\section*{The claim and its premises}

\textbf{Student.} I have a hole pattern transferred from a block copolymer, and the holes differ in diameter. All of them are etched together. Why should the depths spread less than the diameters do?

\textbf{Lecturer.} Let us fix the quantities first. A hole has diameter $D$, the same at every depth, and depth $z$ at time $t$, with $z=0$ at $t=0$. For now the mask has no thickness. The etch is neutral-limited: each neutral consumed at the bottom removes a fixed volume of film. Then the rate law is
\begin{equation}
\frac{dz}{dt}=\frac{R_0}{1+bz/D},\qquad b=\frac{3S}{4},
\label{rate}
\end{equation}
where $R_0$ is the rate at zero depth and $S$, with $0<S\le 1$, is the probability that a neutral striking the bottom reacts. All holes share $R_0$, $S$ and $t$. I write
\begin{equation}
x=\frac{bz}{D},\qquad p=\left(\frac{\partial\ln z}{\partial\ln D}\right)_t .
\label{defs}
\end{equation}
So $p$ is the fractional change of depth per fractional change of diameter, for small changes at equal etch time. The claim is
\begin{equation}
p=\frac{x}{2(1+x)},\qquad 0<p<\frac12\quad\mbox{for } x>0 .
\label{claim}
\end{equation}

\textbf{Student.} Before any bound, where does $b=3S/4$ come from?

\textbf{Lecturer.} From a flux balance. The gas is in free molecular flow, the side walls re-emit diffusely and consume nothing, and the bottom re-emits diffusely whatever it doesn't consume. Let $K$ be the probability that a molecule entering one end of the tube leaves by the other. If $J_0$ is the flux entering at the top and $J$ the flux striking the bottom, then
\begin{equation}
J=KJ_0+(1-K)(1-S)J .
\label{balance}
\end{equation}
The first term is direct supply. The second is the part that was reflected at the bottom, failed to escape and came back. Solving for $J$ gives
\begin{equation}
\frac{J}{J_0}=\frac{K}{K+S-KS}=\frac{1}{1+S(1/K-1)} .
\label{fluxratio}
\end{equation}

\textbf{Student.} That still needs $K$.

\textbf{Lecturer.} Knudsen's law for a long tube with diffuse walls is $K\to 4D/(3z)$ when $z\gg D$, and an opening of zero length has $K=1$. As a premise I take the form that joins these limits by adding the two resistances:
\begin{equation}
\frac1K=1+\frac{3z}{4D}.
\label{K}
\end{equation}
Put this into (\ref{fluxratio}) and the flux ratio becomes $1/(1+3Sz/4D)$. The rate is proportional to $SJ$, and $S$ is the same at all depths, so the rate falls by the same ratio. That is (\ref{rate}).

\section*{First derivation: add up the time}

\textbf{Student.} Then I can be quick. At fixed $z$, equation (\ref{rate}) gives
\begin{equation}
\left(\frac{\partial\ln(dz/dt)}{\partial\ln D}\right)_z=\frac{x}{1+x},
\label{ratesens}
\end{equation}
which tends to 1 in a deep hole. Why isn't that the answer for the depth as well?

\textbf{Lecturer.} Because it compares two holes at the same depth, and your holes are stopped at the same time. Two things separate these comparisons. The depth collects the rates of the whole etch, including the early part where $x$ is small and diameter hardly enters. And the wider hole, once it is ahead, is deeper and therefore slowed. The time integral contains both effects.

Turn the rate law over. The time spent on a slice $dz'$ is $(1+bz'/D)\,dz'/R_0$. Adding the slices from the top to depth $z$,
\begin{equation}
R_0t=\int_0^z\left(1+\frac{bz'}{D}\right)dz'=z+\frac{bz^2}{2D}.
\label{depthlaw}
\end{equation}
Now hold $t$ fixed and change $D$. The left side doesn't move, so
\begin{equation}
0=dz+\frac{bz}{D}\,dz-\frac{bz^2}{2D^2}\,dD .
\label{variation}
\end{equation}
Collect the terms in $dz$ and divide by $z$:
\begin{equation}
(1+x)\,\frac{dz}{z}=\frac{x}{2}\,\frac{dD}{D}.
\label{collected}
\end{equation}
Hence $p=x/[2(1+x)]$.

\textbf{Student.} And the bound?

\textbf{Lecturer.} Subtract it from one half:
\begin{equation}
\frac12-p=\frac{1}{2(1+x)}>0 .
\label{gap}
\end{equation}
The gap shrinks as $x$ grows and tends to zero as $x\to\infty$. So one half can't be replaced by a smaller constant that serves every depth.

\textbf{Student.} I would like to see the half without trusting the differentiation.

\textbf{Lecturer.} Solve (\ref{depthlaw}) for the positive root:
\begin{equation}
z=\frac Db\left(\sqrt{1+\frac{2bR_0t}{D}}-1\right).
\label{root}
\end{equation}
When $bR_0t/D$ is large, the leading term is $z\simeq\sqrt{2R_0tD/b}$. Depth then goes as the square root of diameter, and a square root halves small fractional changes. When $bR_0t/D$ is small, $z\simeq R_0t$ and diameter drops out. These are the two ends of (\ref{claim}).

\section*{Second derivation: follow the mismatch as it grows}

\textbf{Student.} Everything so far hangs on that one integral. If I distrust the depth law, what is left?

\textbf{Lecturer.} The rate law itself. We can write an equation for $p$ and see where it is able to go, with no formula for $z(t)$ at all. Begin with
\begin{equation}
\frac{\partial\ln z}{\partial t}=\frac{v}{z},\qquad v=\frac{R_0}{1+x}.
\label{logspeed}
\end{equation}
Differentiate with respect to $\ln D$ at fixed $t$. On the left, the order of the derivatives can be exchanged and gives $\partial p/\partial t$. On the right, the logarithmic derivative of $v/z$ is that of $v$ minus $p$:
\begin{equation}
\frac{\partial p}{\partial t}=\frac vz\left[\left(\frac{\partial\ln v}{\partial\ln D}\right)_t-p\right].
\label{pt}
\end{equation}
Since $x=bz/D$, we have $(\partial\ln x/\partial\ln D)_t=p-1$. Therefore
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln D}\right)_t=-\frac{x}{1+x}(p-1)=\frac{x}{1+x}(1-p).
\label{vsens}
\end{equation}

\textbf{Student.} So my earlier factor $x/(1+x)$ is back, multiplied by $1-p$.

\textbf{Lecturer.} Yes, and that factor $1-p$ is the slowing of the hole that got ahead. Now use $\ln x$ as the clock. In one hole $D$ is constant, so $\partial\ln x/\partial t=v/z$, the very factor in front of (\ref{pt}). It cancels:
\begin{equation}
\frac{dp}{d\ln x}=(1-p)\frac{x}{1+x}-p .
\label{growth}
\end{equation}

\textbf{Student.} What is $p$ at the start? It is a ratio of two things that both vanish.

\textbf{Lecturer.} Let $s=(\partial z/\partial\ln D)_t=zp$. All holes start at $z=0$, so $s=0$ at $t=0$. From (\ref{vsens}),
\begin{equation}
\frac{\partial s}{\partial t}=v\,\frac{x(1-p)}{1+x}=\frac{v}{1+x}\,\frac bD\,(z-s),
\label{start}
\end{equation}
which vanishes at $t=0$. So $s/t\to0$, while $z/t\to R_0$. The ratio $p=s/z$ therefore starts at zero.

Now suppose $p$ did reach one half, and look at the first moment when it does. Coming from below, it would need a slope that isn't negative. But setting $p=1/2$ in (\ref{growth}) gives
\begin{equation}
\left.\frac{dp}{d\ln x}\right|_{p=1/2}=\frac12\left(\frac{x}{1+x}-1\right)=-\frac{1}{2(1+x)}<0 .
\label{barrier}
\end{equation}
This is a contradiction. The value one half acts as a barrier, and $p$ stays below it.

\textbf{Student.} That proves the bound. Does it also give the formula?

\textbf{Lecturer.} Write $dp/d\ln x=x\,dp/dx$ and multiply (\ref{growth}) by $1+x$:
\begin{equation}
x(1+x)\frac{dp}{dx}+(1+2x)p=x .
\label{linear}
\end{equation}
The left side is the derivative of a product, so
\begin{equation}
\frac{d}{dx}\left[x(1+x)p\right]=x,\qquad x(1+x)p=\frac{x^2}{2}+C .
\label{product}
\end{equation}
Since $p\to0$ at $x=0$, the constant $C$ is zero. Dividing by $x(1+x)$ returns $p=x/[2(1+x)]$. It is positive for $x>0$, and this completes (\ref{claim}) a second time.

\section*{From small changes to a real spread}

\textbf{Student.} My holes differ by finite amounts. May I say that the percentage error in depth is below half the percentage error in diameter?

\textbf{Lecturer.} Say it with logarithms. Take $D_2>D_1$ at the same $t$ and integrate $p$ over $\ln D$ between them. Since $0<p<1/2$ all along the way,
\begin{equation}
0<\ln\frac{z_2}{z_1}<\frac12\ln\frac{D_2}{D_1}.
\label{finite}
\end{equation}

\textbf{Student.} Why be so fussy? Isn't a percentage as good?

\textbf{Lecturer.} For a wider hole it is. From (\ref{finite}), $z_2/z_1<\sqrt{D_2/D_1}$, and $\sqrt{1+\delta}<1+\delta/2$ for $\delta>0$. For a narrower hole the second inequality works against you. Compare a hole of diameter $D$ with one of diameter $D/4$, in the limit of large $bR_0t/D$. By (\ref{root}) the depth ratio tends to $1/2$. The diameter has lost $3/4$ and the depth has lost $1/2$, which is more than $3/8$. The logarithmic bound is respected, since it approaches equality in this limit, but the percentage version fails.

\textbf{Student.} And for a whole population, where I quote a standard deviation?

\textbf{Lecturer.} Draw two holes independently from the population. The variance of any quantity is half the mean square difference between two such draws. By (\ref{finite}), each difference in $\ln z$ is smaller in magnitude than half the difference in $\ln D$, whenever the diameters differ. Hence, if $\ln D$ has a finite standard deviation above zero,
\begin{equation}
\sigma(\ln z)<\frac12\,\sigma(\ln D).
\label{sigma}
\end{equation}
No particular shape of the distribution was used.

\section*{Holes of aspect ratio 10}

\textbf{Student.} Let me try it on holes of 15 nm etched to aspect ratio 10. The depth is 150 nm. What do I use for $S$?

\textbf{Lecturer.} Take a model film with an assumed reaction probability $S=$ 0.3. The numbers that follow belong to this model.

\textbf{Student.} Then $b=$ 0.225 and $x=$ 2.25, so (\ref{claim}) gives $p=$ 0.346. If a neighbour is 1 nm wider, I go through (\ref{depthlaw}) for the common value of $R_0t$, which is 319 nm, and then (\ref{root}) for the new diameter. The neighbour is deeper by 3.37 nm. A neighbour narrower by the same amount is shallower by 3.56 nm.

\textbf{Lecturer.} Check the wider one against the bound. The logarithm of the depth ratio is 0.0222, and half the logarithm of the diameter ratio is 0.0323. The inequality holds.

\textbf{Student.} But I assumed $S$. Could a more reactive bottom bring me up to one half?

\textbf{Lecturer.} Not at this aspect ratio. The function $x/[2(1+x)]$ rises with $x$, and $x=3Sz/(4D)$ rises with $S$, whose largest value is 1. Setting $S=1$ gives $p=$ 0.441, and that caps $p$ for every $S$ at this aspect ratio.

\textbf{Student.} And the spread of the population?

\textbf{Lecturer.} Suppose $\ln D$ is normally distributed about the logarithm of our diameter, with an assumed standard deviation of 0.05. Equation (\ref{sigma}) caps the standard deviation of $\ln z$ at 0.0250. Averaging the depths from (\ref{root}) over that distribution, with $S$ back at its assumed value, gives 0.0173.

\section*{What each route assumes}

\textbf{Student.} You began with a mask of no thickness. My holes continue upward through a mask. Does the bound survive?

\textbf{Lecturer.} The first route can answer that. Let the mask have a fixed height $m$ and the same hole diameter. The molecules now cross a length $z+m$, and we put $\mu=bm/D$. Adding up the time gives
\begin{equation}
R_0t=(1+\mu)z+\frac{bz^2}{2D},
\label{maskdepth}
\end{equation}
where $R_0$ is still the rate without any tube above the bottom. At fixed $t$ the term $\mu z$ also changes with $D$, and the same steps as before lead to
\begin{equation}
p=\frac{\mu+x/2}{1+\mu+x},\qquad p-\frac12=\frac{\mu-1}{2(1+\mu+x)} .
\label{maskp}
\end{equation}
So the bound holds for $\mu<1$, which means $m<D/b$. At $\mu=1$ the value is one half at every depth, and for $\mu>1$ it is larger.

\textbf{Student.} For our model hole, then, the mask has to be lower than 66.7 nm.

\textbf{Lecturer.} Yes. With an assumed mask height of 100 nm, and the same depth below the mask, $p$ is 0.553, which is above one half. The mask makes even the first slice of film sensitive to diameter.

The sensitivity $p$ at equal etch time is plotted against the aspect ratio $z/D$ of the etched film, without a mask and for two mask heights, with $D=$ 15 nm and $S=$ 0.3 held fixed. Without a mask it rises from zero and stays below one half. The lower mask lifts the start but leaves the curve below one half, while with the higher mask $p$ starts above one half and falls towards it.

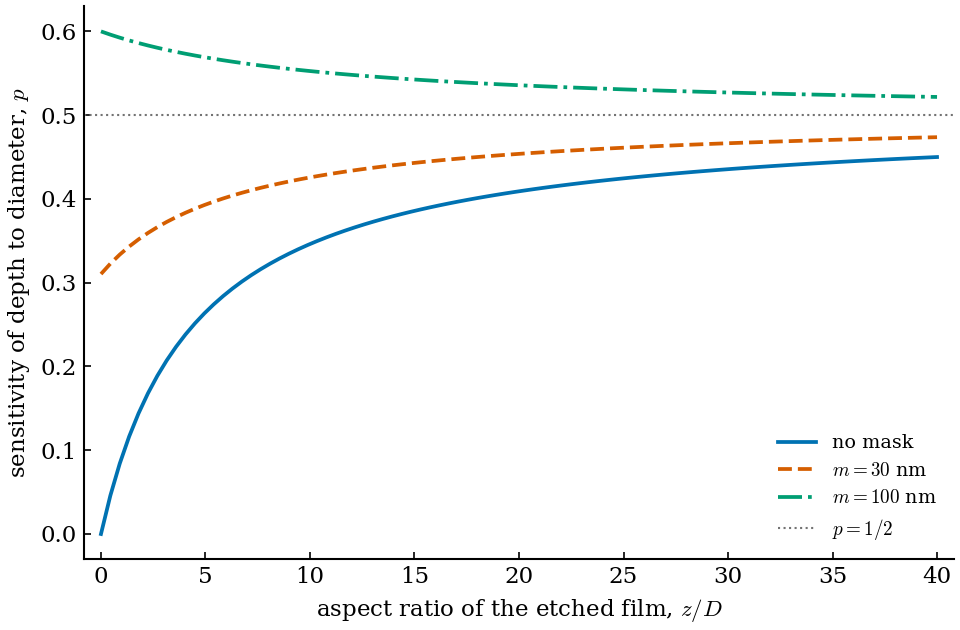

\textbf{Student.} So the first route assumes less than the second?

\textbf{Lecturer.} They lean on different things. Call the factor by which the etch is slowed $g$, so that the rate is $R_0/g$. The first route, as we carried it out, needs $g$ to be linear in $z$, because that is what produced the quadratic depth law. It doesn't need $g$ to depend on $z$ and $D$ through their ratio alone, and so it could take in the mask.

The second route needs that dependence on the ratio: $g=g(x)$, with $g(0)=1$, $g$ positive and its derivative continuous from $x=0$ on. It doesn't need $g$ to be linear. Repeating the steps to (\ref{growth}) gives
\begin{equation}
\frac{dp}{d\ln x}=(1-p)\frac{xg'}{g}-p,
\label{general}
\end{equation}
and at $p=1/2$ the slope is $(xg'/g-1)/2$. The barrier stands if
\begin{equation}
xg'(x)<g(x)
\label{condition}
\end{equation}
throughout the etch. For $g=1+x$ this reads $x<1+x$.

\textbf{Student.} Is that condition doing any work, or could I drop it?

\textbf{Lecturer.} Try $g=1+x^2$. Condition (\ref{condition}) then fails for $x\ge1$. The solution of (\ref{general}) that starts from zero is
\begin{equation}
p=\frac{2x^2}{3(1+x^2)},
\label{quadratic}
\end{equation}
and it passes one half at $x=\sqrt3$. So without the condition the bound can be lost.

\textbf{Student.} What do the two routes share?

\textbf{Lecturer.} Equal $R_0$, $S$ and $t$ for all holes, a diameter that doesn't change with depth, and a common start at $z=0$. To get $b=3S/4$, both also take over the premises of the flux balance: free molecular flow, diffuse re-emission, side walls that consume nothing, and the interpolation (\ref{K}). The bound itself needs $b>0$ and no particular value of it.

\textbf{Student.} One last objection. Suppose I don't stop on time. I let every hole run until it reaches the same depth. Does one half still protect me?

\textbf{Lecturer.} No, because then the spread appears in the time. Hold $z$ fixed in (\ref{depthlaw}), with no mask, and differentiate:
\begin{equation}
\left(\frac{\partial\ln t}{\partial\ln D}\right)_z=-\frac{x/2}{1+x/2}=-\frac{x}{2+x}.
\label{timesens}
\end{equation}
Its magnitude tends to 1 as $x$ grows. For our model hole it is 0.529, against 0.346 for the depth at equal time. A narrow hole therefore needs a larger fractional allowance in time than the depth spread would suggest, and the factor of one half belongs to holes stopped together.